Work of polarisation and the free energies of a dielectric in a field

Conventions. I use SI units and D = ε₀E + P. Charging is slow, so E = −∇φ. The dielectric carries no free charge, so div D = 0, and its response is reversible. F and S are the free energy and entropy per unit volume, ρ is the mass density and μ the chemical potential per unit mass. F includes the field energy in the volume element, and F₀(T, ρ) is its value at zero field.

PROBLEM 1. The work of charging

A dielectric fills a region V bounded completely by conductors at rest. Conductor a has potential φₐ, and the charge on its surface facing V is qₐ. I want the work of a small change in the charges, written as an integral over the dielectric.

Solution. Bringing charge δqₐ to potential φₐ costs φₐ δqₐ, so

δW = Σ φₐ δqₐ.

Let m be the unit normal pointing from a conductor into the dielectric. Gauss's law gives qₐ = ∮ D·m dA. Since φ is constant on each conductor, I can move it under the integral:

δW = Σ ∮ φ δD·m dA.

The outward normal of V is −m. The divergence theorem therefore gives

δW = −∫ div(φ δD) dV = −∫ (∇φ·δD + φ div δD) dV.

Both the old and the new D are free of divergence, so div δD = 0. With −∇φ = E,

δW = ∫ E·δD dV.   (1)

No relation between D and E was used, so (1) holds for nonlinear and anisotropic dielectrics too.

PROBLEM 2. The differential and its relatives

I take F to be a local function of T, ρ and D, and assign the integrand of (1) to each volume element as its work. Which potentials have E or P as their natural variable?

Solution. At fixed T and ρ the reversible work equals the increase of free energy. Adding the changes with temperature and density,

dF = −S dT + μ dρ + E·dD.   (2)

For a solid plate of fixed shape and mass, dρ = 0.

To exchange D for E I subtract E·D:

F_E = F − E·D,
dF_E = −S dT + μ dρ − D·dE.

To reach P I subtract the energy density that the same E would have in vacuum. Because E·dD = ε₀E·dE + E·dP,

F_P = F − ε₀E²/2,
dF_P = −S dT + μ dρ + E·dP.

One more subtraction completes the family:

F_PE = F_P − E·P,
dF_PE = −S dT + μ dρ − P·dE.

The last potential also equals F_E + ε₀E²/2, as inserting D = ε₀E + P shows. All four potentials give the same S and μ, provided the derivative is taken with the natural field variable held fixed.

PROBLEM 3. A linear anisotropic medium

Let Dᵢ = ε₀ Σₖ εᵢₖ Eₖ, with constant εᵢₖ at fixed T and ρ. What are the four potentials?

Solution. From dF_E I read Dᵢ = −∂F_E/∂Eᵢ. Mixed second derivatives are equal, so ∂Dᵢ/∂Eₖ = ∂Dₖ/∂Eᵢ, and the tensor ε is symmetric. The work then depends on the end state and not on the path.

I choose the straight path on which the fields are λE and λD, with λ running from 0 to 1:

F − F₀ = ∫₀¹ λE·D dλ = E·D/2.

The definitions in Problem 2 supply the rest:

F − F₀ = +E·D/2 = D·ε⁻¹·D/(2ε₀)
F_E − F₀ = −E·D/2 = −ε₀ E·ε·E/2
F_P − F₀ = +E·P/2
F_PE − F₀ = −E·P/2

For an isotropic medium with scalar ε the first two become D²/(2ε₀ε) and −ε₀εE²/2. Their opposite signs come from the subtracted term E·D, which is twice the stored energy.

PROBLEM 4. Fixed charge or fixed voltage

The temperature is uniform and constant, and the conductors stay at rest. Which total potential decreases in a spontaneous change between two equilibrium states?

Solution. With isolated conductors the charges are fixed and no electrical work enters. The second law then gives Δ∫F dV ≤ 0.

With sources holding the potentials fixed, the work Σ φₐ Δqₐ enters. Now the second law reads

Δ∫F dV ≤ Σ φₐ Δqₐ,

so the quantity that cannot increase is ∫F dV − Σ φₐqₐ. The steps of Problem 1, with D in place of δD, give Σ φₐqₐ = ∫E·D dV. Therefore

∫F dV − Σ φₐqₐ = ∫F_E dV.

F is the potential for fixed charge, and F_E is the potential for fixed voltage.

PROBLEM 5. A uniaxial plate cut obliquely

A rigid rectangular plate has thickness d and electrodes on both large faces. Its unit normal n points from the positive to the negative electrode. The c axis makes an angle θ with n, where 0 < θ < π/2. The permittivities along and across c are ε∥ and ε⊥, both positive. I take the field to be uniform inside the plate and leave out the field outside it. What are the energies, and what moment acts on the crystal axis?

Solution. Let t be the in-plane unit vector for which c = n cos θ + t sin θ, and let two side faces be normal to t. The electrodes are equipotentials, so E = E n with E = U/d at voltage U. Resolving E along and across c gives

Dₙ = ε₀εₙE, with εₙ = ε∥ cos²θ + ε⊥ sin²θ,
Dₜ = ε₀(ε∥ − ε⊥) sin θ cos θ E.

D is thus tilted away from E when ε∥ ≠ ε⊥. The flux Dₜ crosses the two side faces normal to t with opposite signs at equal φ, so their surface terms in Problem 1 cancel.

The charge per area on the positive electrode is σ = Dₙ. Since E has no component along t, E·D = E Dₙ and

F − F₀ = σ²/(2ε₀εₙ),
F_E − F₀ = −ε₀εₙE²/2.   (3)

The trap is to put the full D² in place of σ². That would multiply the energy by 1 + (Dₜ/Dₙ)².

Problem 4 offers a check. Fixed charge prescribes Dₙ and leaves Dₜ free. Since ∂F/∂Dₜ = Eₜ and F is a positive quadratic form in D, its minimum lies at Eₜ = 0, which is the electrode condition.

For the moment I compare plates of the same shape at neighbouring θ. The bulk term F₀ does not depend on θ, and I leave out surface energies. At fixed charge,

−(∂F/∂θ)_σ = σ²/(2ε₀εₙ²) · dεₙ/dθ = (ε₀E²/2) dεₙ/dθ.

At fixed voltage,

−(∂F_E/∂θ)_E = (ε₀E²/2) dεₙ/dθ.

The two routes agree. Inserting εₙ, the moment per volume is

N = −(ε₀/2)(ε∥ − ε⊥)E² sin 2θ.   (4)

This is also the component of P × E along n × t, namely −PₜE, because Pₜ = Dₜ. For ε∥ > ε⊥ it turns c towards the field.

PROBLEM 6. The rutile TiO₂ plate

I now take a TiO₂ plate with θ = 35°, d = 0.5 mm, electrode area A = 1 cm² and U = 500 V. For ε∥ I use the compiled static value 170 (Crystal data cards, temperature not stated). For ε⊥ I use an assumed value of 90. The response is taken as linear, and the temperature and shape as fixed. What are the potentials, the charge and the moment? How do the energies compare with those of a plate cut at θ = 0?

Solution. The results below are those of the model plate, since they rest on the assumed ε⊥.

The field is E = 1.00 × 10⁶ V/m. The cut gives εₙ = 144, and the electrode charge is Q = σA = 1.27 × 10⁻⁷ C. The ratio Dₜ/Dₙ is 0.262, so D leans 14.7 degrees away from the plate normal.

From (3) and Problem 3, in J/m³:

F − F₀ = 636
F_E − F₀ = −636
F_P − F₀ = 632
F_PE − F₀ = −632

The stored free energy of the whole plate is Ad(F − F₀) = QU/2 = 3.18 × 10⁻⁵ J. The total of F_E − F₀ is this energy minus QU, which is −3.18 × 10⁻⁵ J. Using D² in place of σ² would have multiplied the stored energy by 1.068.

By (4) the moment per volume is N = −333 N m per m³. Its negative sign means that it acts to reduce θ.

For the comparison I keep the thickness and area and replace εₙ by ε∥, which is the value at θ = 0.

At the same charge, F − F₀ falls from 636 to 538 J/m³. The potential for fixed charge favours the plate with c along the normal.

At the same voltage, F − F₀ rises from 636 to 753 J/m³. Judged by F alone, the preference would seem reversed. But the source has delivered charge, and the potential for fixed voltage is F_E. F_E − F₀ falls from −636 to −753 J/m³, so the preference is the same under both conditions, in agreement with the single moment (4).

F − F₀ at fixed charge and F_E − F₀ at fixed voltage both rise with θ, while F − F₀ at fixed voltage falls. The energy densities are plotted against the angle of cut for ε∥ = 170, ε⊥ = 90 and the thickness and area given above, with either the charge held at 1.27 × 10⁻⁷ C or the voltage at 500 V. The two curves of F − F₀ cross at θ = 35°, where both conditions describe the same charged plate.

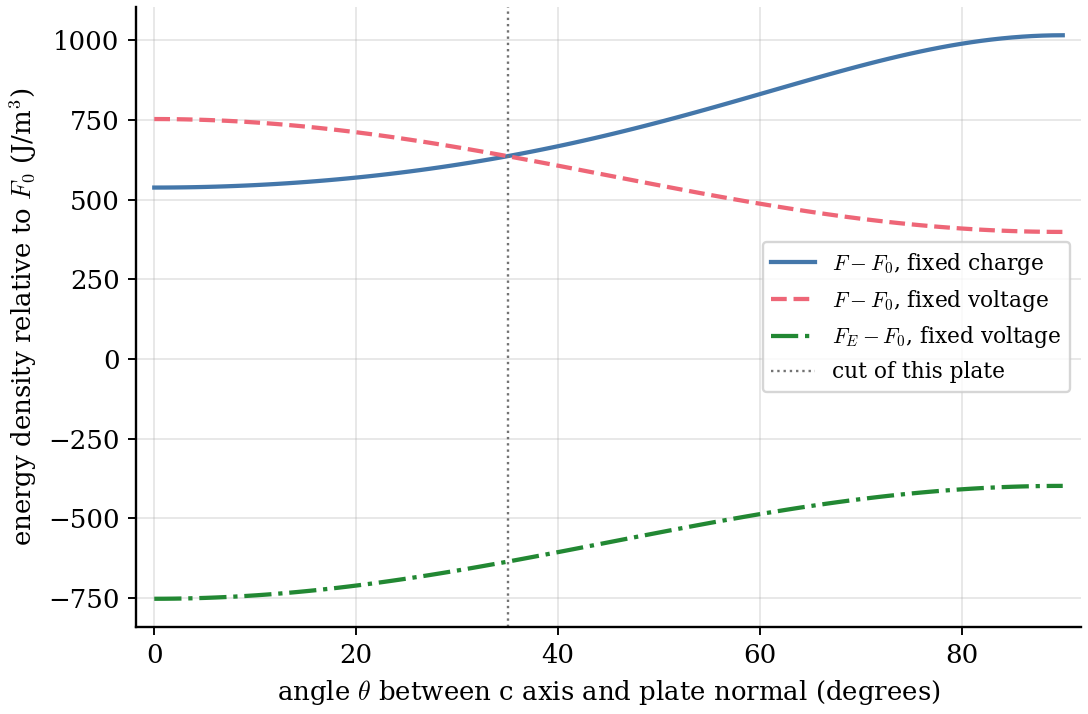

